## Surface concentration after a two-step boron diffusion

**Problem.** Boron is predeposited into an initially undoped model silicon wafer at 950 °C for $t_1=$ 1800 s, with the surface held at the concentration $N_0$. The source is then removed, the surface is sealed against any boron flux, and the boron is driven in at 1100 °C for $t_2=$ 600 s. The assumed model parameters are

- $N_0=$ 10²⁰ $\mathrm{cm^{-3}}$,
- $D_1=$ 5 × 10⁻¹⁵ $\mathrm{cm^2\,s^{-1}}$ at the predeposition temperature,
- $D_2=$ 1.5 × 10⁻¹³ $\mathrm{cm^2\,s^{-1}}$ at the drive-in temperature.

Each diffusivity is independent of concentration, the wafer is semi-infinite, and no diffusion occurs between the steps. Find

1. the surface concentration $N(0)$ after the drive-in,
2. the relative error of the Gaussian formula, which places the whole dose at the surface before the drive-in,
3. the drive-in time that gives a surface concentration $N_*=$ 10¹⁹ $\mathrm{cm^{-3}}$.

**Solution.** Let $x\ge 0$ be the depth. Predeposition leaves the profile

$$N_1(x)=N_0\,\mathrm{erfc}\frac{x}{2\sqrt{D_1t_1}} .$$

The sealed surface requires $\partial N/\partial x=0$ at $x=0$. Extending $N_1$ evenly to $x<0$ meets this condition by symmetry. Convolution with the diffusion kernel, evaluated at $x=0$, then gives

$$N(0)=\frac{2}{\sqrt{4\pi D_2t_2}}\int_0^\infty N_1(x)\,e^{-x^2/(4D_2t_2)}\,dx .$$

With $s=x/(2\sqrt{D_2t_2})$ and $u=\sqrt{D_1t_1/(D_2t_2)}$ this becomes

$$N(0)=\frac{2N_0}{\sqrt\pi}\,J(u),\qquad J(u)=\int_0^\infty \mathrm{erfc}(s/u)\,e^{-s^2}ds .$$

Differentiation with respect to $u$ removes the error function:

$$J'(u)=\frac{2}{\sqrt\pi\,u^2}\int_0^\infty s\,e^{-s^2(1+1/u^2)}ds=\frac{1}{\sqrt\pi\,(1+u^2)} .$$

Since $J\to0$ as $u\to0^+$, integration gives $J=\arctan(u)/\sqrt\pi$, and hence

$$\boxed{N(0)=\frac{2N_0}{\pi}\arctan\sqrt{\frac{D_1t_1}{D_2t_2}}}$$

**1. Surface concentration.** The products are $D_1t_1=$ 9.00 × 10⁻¹² $\mathrm{cm^2}$ and $D_2t_2=$ 9.00 × 10⁻¹¹ $\mathrm{cm^2}$, so $u=$ 0.316. Therefore $N(0)=$ 1.95 × 10¹⁹ $\mathrm{cm^{-3}}$.

**2. Gaussian formula.** The dose is

$$Q=\int_0^\infty N_1\,dx=2N_0\sqrt{\frac{D_1t_1}{\pi}},$$

which equals 3.39 × 10¹⁴ $\mathrm{cm^{-2}}$. Placed at the sealed surface, it yields

$$N_G(0)=\frac{Q}{\sqrt{\pi D_2t_2}}=\frac{2N_0}{\pi}\,u,$$

or 2.01 × 10¹⁹ $\mathrm{cm^{-3}}$. The error relative to $N(0)$ is

$$\delta=\frac{N_G(0)}{N(0)}-1=\frac{u}{\arctan u}-1=\frac{u^2}{3}+O(u^4).$$

Because $\arctan u<u$ for $u>0$, the Gaussian formula overestimates the surface concentration. Here $\delta=$ 3.25 %, while the leading term $u^2/3$ gives 3.33 %.

**3. Drive-in time.** Solving the boxed formula for the time, with $0<N_*<N_0$, gives

$$t_*=\frac{D_1t_1}{D_2\tan^2\!\left(\dfrac{\pi N_*}{2N_0}\right)} .$$

The argument of the tangent is 0.157 rad. With $D_1t_1$ in $\mathrm{cm^2}$ and $D_2$ in $\mathrm{cm^2\,s^{-1}}$, the quotient is a time, $t_*=$ 2390 s.

The Gaussian curve lies well above the exact one at short drive-in times and closes in on it as the drive-in lengthens. Both show the surface concentration against $t_2$, with $N_0=$ 10²⁰ $\mathrm{cm^{-3}}$, $D_1t_1=$ 9.00 × 10⁻¹² $\mathrm{cm^2}$ and $D_2=$ 1.5 × 10⁻¹³ $\mathrm{cm^2\,s^{-1}}$ held fixed. The exact curve falls to $N_*$ at the marked time $t_*$.

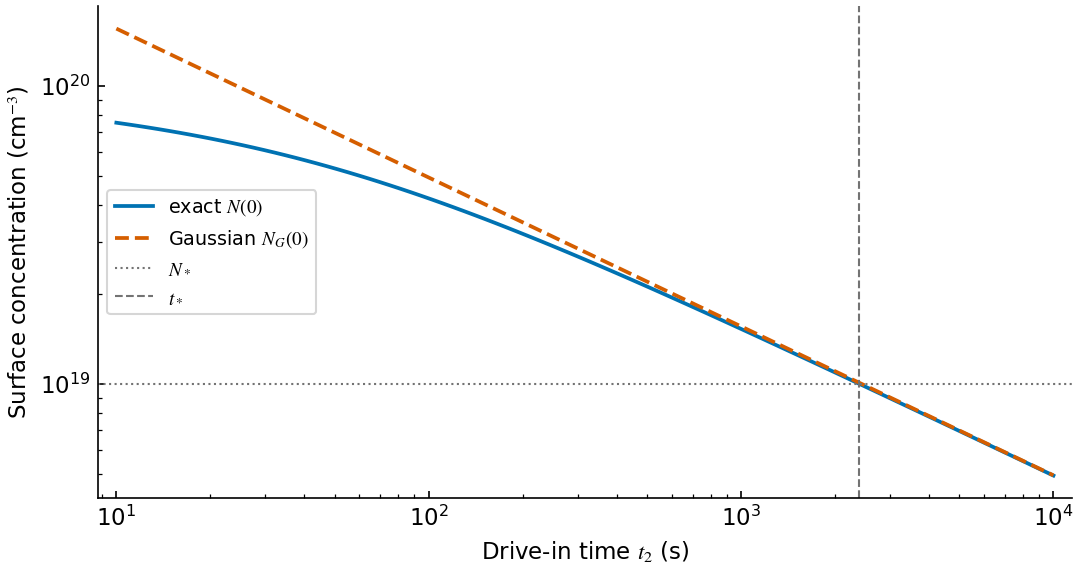

